Dear colleague,

The number of odd electrons in a molecule can be defined from its natural occupation numbers. I derive for you the bounds on that number, its relation to the Head-Gordon count, and its relation to $\langle\hat S^2\rangle$ for an unrestricted Hartree–Fock (UHF) determinant. I then evaluate it for triplet O₂ pulled apart into atoms.

**Premises and definitions**

Take a normalised state of $N\ge1$ electrons in a space spanned by a finite number $K$ of orthonormal spatial orbitals. The operators $a^\dagger_{p\sigma}$ and $a_{p\sigma}$ create and remove an electron of spin $\sigma=\alpha,\beta$ in orbital $p$, and they obey the fermion anticommutation rules. Spin is measured in units of $\hbar$. The spin-summed one-particle density matrix is

$$\gamma_{pq}=\sum_\sigma\langle a^\dagger_{q\sigma}a_{p\sigma}\rangle .$$

It is Hermitian, and its trace is the expectation value of the number operator, $N$. Its orthonormal eigenvectors are the natural orbitals $\chi_k$, and its eigenvalues are the occupations $n_k$.

In the natural-orbital basis $n_k=\langle\hat n_k\rangle$, where $\hat n_k=\hat n_{k\alpha}+\hat n_{k\beta}$ and $\hat n_{k\sigma}=a^\dagger_{k\sigma}a_{k\sigma}$. Anticommutation gives $\hat n_{k\sigma}^2=\hat n_{k\sigma}$, so each $\hat n_{k\sigma}$ is a projector with an expectation value between 0 and 1. Hence

$$0\le n_k\le2,\qquad \sum_k n_k=N. \tag{1}$$

Define the odd-electron matrix and the odd-electron number by

$$u=2\gamma-\gamma^2,\qquad N_D=\operatorname{Tr}u .$$

**The trace and its bounds**

Since $u$ is a polynomial in $\gamma$, it has the same eigenvectors, with eigenvalues $n_k(2-n_k)$. The odd-electron density in space is therefore

$$u(\mathbf r)=\sum_k n_k(2-n_k)\,|\chi_k(\mathbf r)|^2 .$$

Each natural orbital is normalised, so integration over space gives the trace:

$$N_D=\int u(\mathbf r)\,d^3r=\sum_k n_k(2-n_k)=2N-\sum_k n_k^2 . \tag{2}$$

The weight $n(2-n)=1-(1-n)^2$ vanishes for an empty or a full orbital and reaches its maximum of 1 at $n=1$. By (1) no weight is negative, so $u(\mathbf r)\ge0$ and $N_D\ge0$. If $N_D=0$, every occupation is 0 or 2. Every natural spin orbital is then empty or filled with certainty, and the state is a closed-shell determinant. Conversely, such a determinant has $N_D=0$.

For the upper bound, apply the Cauchy–Schwarz inequality to the $K$ occupations: $N^2=(\sum_k n_k)^2\le K\sum_k n_k^2$. Inserting this in (2) gives

$$0\le N_D\le 2N-\frac{N^2}{K}<2N. \tag{3}$$

To see that the factor 2 in $2N$ cannot be lowered for all states, take the two-electron singlet

$$K^{-1/2}\sum_{k=1}^{K}a^\dagger_{k\alpha}a^\dagger_{k\beta}|0\rangle ,$$

where $|0\rangle$ is the vacuum. Moving one electron to another orbital breaks a pair and produces a state orthogonal to every term, so $\gamma$ is diagonal. Each orbital is full with probability $1/K$, so $n_k=2/K$ and $N_D=4-4/K$. This value attains the finite-$K$ bound in (3) and tends to $2N=4$ as $K$ grows. For $K\ge3$ it exceeds the number of electrons.

**The Head-Gordon count**

The Head-Gordon count gives each natural orbital the smaller of its electron and hole occupations:

$$N_U=\sum_k\min(n_k,\,2-n_k).$$

Each term is at most $n_k$, so (1) gives $N_U\le N$. For the comparison with $N_D$, write the product of two numbers as the smaller times the larger:

$$n(2-n)=\min(n,2-n)\,\max(n,2-n).$$

The numbers $n$ and $2-n$ are non-negative and add up to 2, so the larger lies between 1 and 2. Summing over the orbitals then gives

$$N_U\le N,\qquad N_U\le N_D\le2N_U. \tag{4}$$

An orbital contributes equally to both counts when the smaller factor is 0 or the larger is 1, and otherwise it contributes more to $N_D$. Thus $N_U=N_D$ precisely when every occupation is 0, 1 or 2.

The occupation $n$ of one natural orbital runs from 0 to 2 in the plot, which shows the bounds in (4) term by term: the parabola $n(2-n)$ lies between $\min(n,2-n)$ and twice that weight. It meets the lower curve at $n=0$, 1 and 2, and it is tangent to the upper one at both ends, so a nearly empty or nearly full orbital counts almost twice as much in $N_D$ as in $N_U$. The vertical line marks $n=1.50$, the occupation of the $2p_x$ and $2p_y$ orbitals in the dissociated O₂ treated below, where the weights are 0.75 in $N_D$ and 0.50 in $N_U$.

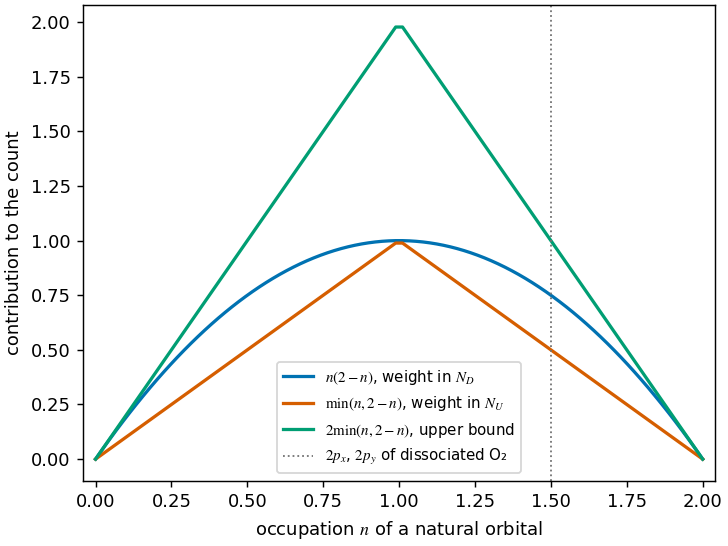

You can express both weights through probabilities. For a chosen set of natural orbitals, let $w_0$, $w_1$ and $w_2$ be the probabilities of finding zero, one and two electrons in one of them. Then $n=w_1+2w_2$ and $2-n=w_1+2w_0$. Also $\langle\hat n^2\rangle=w_1+4w_2=2n-w_1$, so the variance of the occupation is $v=2n-w_1-n^2$. It follows that

$$n(2-n)=w_1+v,\qquad \min(n,2-n)=w_1+2\min(w_0,w_2). \tag{5}$$

So $N_D$ is the mean number of singly occupied natural orbitals plus the sum of the variances of their occupations.

**The UHF identity**

Now add the premise that the state is a single determinant with $N_\alpha$ orthonormal orbitals $f_i$ of spin $\alpha$ and $N_\beta$ orthonormal orbitals $g_j$ of spin $\beta$. The overlaps between the two sets are unrestricted. The state is an eigenstate of $\hat S_z$ with eigenvalue $S_z=(N_\alpha-N_\beta)/2$, and I choose the axis so that $S_z\ge0$. The argument makes no use of a stationary energy, so it covers every determinant of this form.

In a basis that contains the occupied orbitals of spin $\sigma$, the matrix $\langle a^\dagger_{q\sigma}a_{p\sigma}\rangle$ is diagonal, with 1 for those orbitals and 0 for the rest. It is therefore the projector $P_\sigma$ onto their span, and $\gamma=P_\alpha+P_\beta$. Using $P_\sigma^2=P_\sigma$, we find

$$u=P_\alpha+P_\beta-P_\alpha P_\beta-P_\beta P_\alpha=(P_\alpha-P_\beta)^2 .$$

For a determinant, the odd-electron matrix is thus the square of the spin-density matrix $P_\alpha-P_\beta$. Its trace is

$$N_D=N-2T,\qquad T=\operatorname{Tr}(P_\alpha P_\beta)=\sum_{ij}|\langle f_i|g_j\rangle|^2 . \tag{6}$$

The same overlap sum fixes the total spin. The angular-momentum commutation rules give

$$\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1),$$

with $\hat S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta}$ and $\hat S_-=\hat S_+^\dagger$. In the product $\hat S_-\hat S_+$, move $a_{p\beta}$ past the two $\alpha$ operators, which leaves the sign unchanged, and then anticommute the $\alpha$ operators:

$$\hat S_-\hat S_+=\sum_{pq}a^\dagger_{q\beta}a_{q\alpha}a^\dagger_{p\alpha}a_{p\beta}=\sum_{pq}a^\dagger_{q\beta}a_{p\beta}\left(\delta_{pq}-a^\dagger_{p\alpha}a_{q\alpha}\right).$$

The determinant is a string of $\alpha$ creators times a string of $\beta$ creators acting on the vacuum. The expectation value of each term therefore factorises into a $\beta$ part and an $\alpha$ part:

$$\langle\hat S_-\hat S_+\rangle=\sum_{pq}(P_\beta)_{pq}\left[\delta_{qp}-(P_\alpha)_{qp}\right]=N_\beta-T .$$

Hence

$$\langle\hat S^2\rangle-S_z(S_z+1)=N_\beta-T. \tag{7}$$

Solve (7) for $T$, insert the result in (6), and use $N-2N_\beta=2S_z$:

$$\boxed{N_D=2S_z+2\left[\langle\hat S^2\rangle-S_z(S_z+1)\right]} \tag{8}$$

The bracket is the spin contamination, and each unit of it adds two odd electrons to the $2S_z$ excess $\alpha$ electrons. It equals the squared norm of the vector that $\hat S_+$ produces from the determinant, so it is non-negative. Since $T\ge0$ in (6), a determinant obeys $2S_z\le N_D\le N$.

**Illustration: triplet O₂ at dissociation**

I assume a model of two oxygen atoms, A and B, at infinite separation, so that their orbitals do not overlap. Each atom has filled 1s and 2s orbitals and four electrons in three 2p orbitals. The molecule then has $N=16$ electrons in an assumed space of $K=10$ orbitals. Both atoms share the same axis directions, with $z$ along the line joining the nuclei.

Describe each 2p shell as two holes coupled to a triplet with spin projection $m=1,0,-1$. The triplet spin function is symmetric, so the spatial function of the holes is antisymmetric. Let $|x\rangle$ denote the normalised function proportional to $p_y(1)p_z(2)-p_z(1)p_y(2)$, and define $|y\rangle$ and $|z\rangle$ cyclically. These three functions transform as an axial vector and form the atomic $^3P$ term.

In $|x\rangle$ the orbitals $(p_x,p_y,p_z)$ hold $(2,1,1)$ electrons, and in $|y\rangle$ they hold $(1,2,1)$. The off-diagonal elements of $\gamma$ vanish in each of these states, because the state has a definite parity under each coordinate reflection through its nucleus.

For the separated molecule I take

$$\Psi=\tfrac12\big(|x\rangle_A|y\rangle_B-|y\rangle_A|x\rangle_B\big)\big(|1\rangle_A|0\rangle_B-|0\rangle_A|1\rangle_B\big),$$

where the second factor lists the values of $m$, and antisymmetry between the electrons of the two atoms is understood.

The spin factor has $S_z=1$ and is annihilated by $\hat S_+$, so $\Psi$ is a triplet. The orbital factor is unchanged by rotation about $z$ and changes sign under reflection in a plane containing the axis. Inversion exchanges two atoms with even electron numbers and reverses both factors, leaving $\Psi$ unchanged. The state therefore has the symmetry $^3\Sigma_g^-$.

Elements of $\gamma$ between the atoms vanish, because moving an electron from one atom to the other changes the electron number of each. When $\Psi$ is expanded, its four terms contain four orthonormal states of B, so an operator acting on A has no cross terms. The 2p block of A is thus the average of the patterns $(2,1,1)$ and $(1,2,1)$, and the same holds for B. The atomic orbitals are consequently natural orbitals, with these values:

| Orbitals | Number | $n$ | $w_1$ | $v$ | $n(2-n)$ | $\min(n,2-n)$ |
|---|---|---|---|---|---|---|
| 1s, 2s | 4 | 2 | 0 | 0 | 0 | 0 |
| $2p_z$ | 2 | 1 | 1 | 0 | 1 | 1 |
| $2p_x$, $2p_y$ | 4 | 1.50 | 0.50 | 0.25 | 0.75 | 0.50 |

Summing over the orbitals gives

$$N_D=5.00,\qquad N_U=4.00.$$

These values satisfy (4), and $N_D$ lies below the bound $2N-N^2/K=6.40$ of (3). By (5), applied to the atomic orbitals, $N_D$ consists of 4.00 from singly occupied orbitals, two on each atom, and 1.00 from the variances. In this set of natural orbitals, the fifth odd electron thus comes from the fluctuation of each atom's electron pair between $p_x$ and $p_y$. None of these atomic orbitals is empty in any term of $\Psi$, so each has $w_0=0$, and by (5) $N_U$ equals the number of singly occupied atomic orbitals.

For comparison, take one determinant from the expansion of $\Psi$. On A, fill $p_x$ and put $\alpha$ electrons in $p_y$ and $p_z$. On B, fill $p_y$ and put an $\alpha$ electron in $p_x$ and a $\beta$ electron in $p_z$. This determinant has $S_z=1$, $N_\beta=7$ and $T=6$, so (7) gives $\langle\hat S^2\rangle=3.00$. Equation (8) then gives $N_D=4.00$, in agreement with its four occupations equal to 1.

If you instead insert the triplet value $\langle\hat S^2\rangle=2.00$ of $\Psi$ into (8), you obtain 2.00, whereas the occupations of $\Psi$ give 5.00. The single-determinant premise of (8) therefore cannot be dropped, and the odd-electron number of this dissociated triplet has to be taken from (2).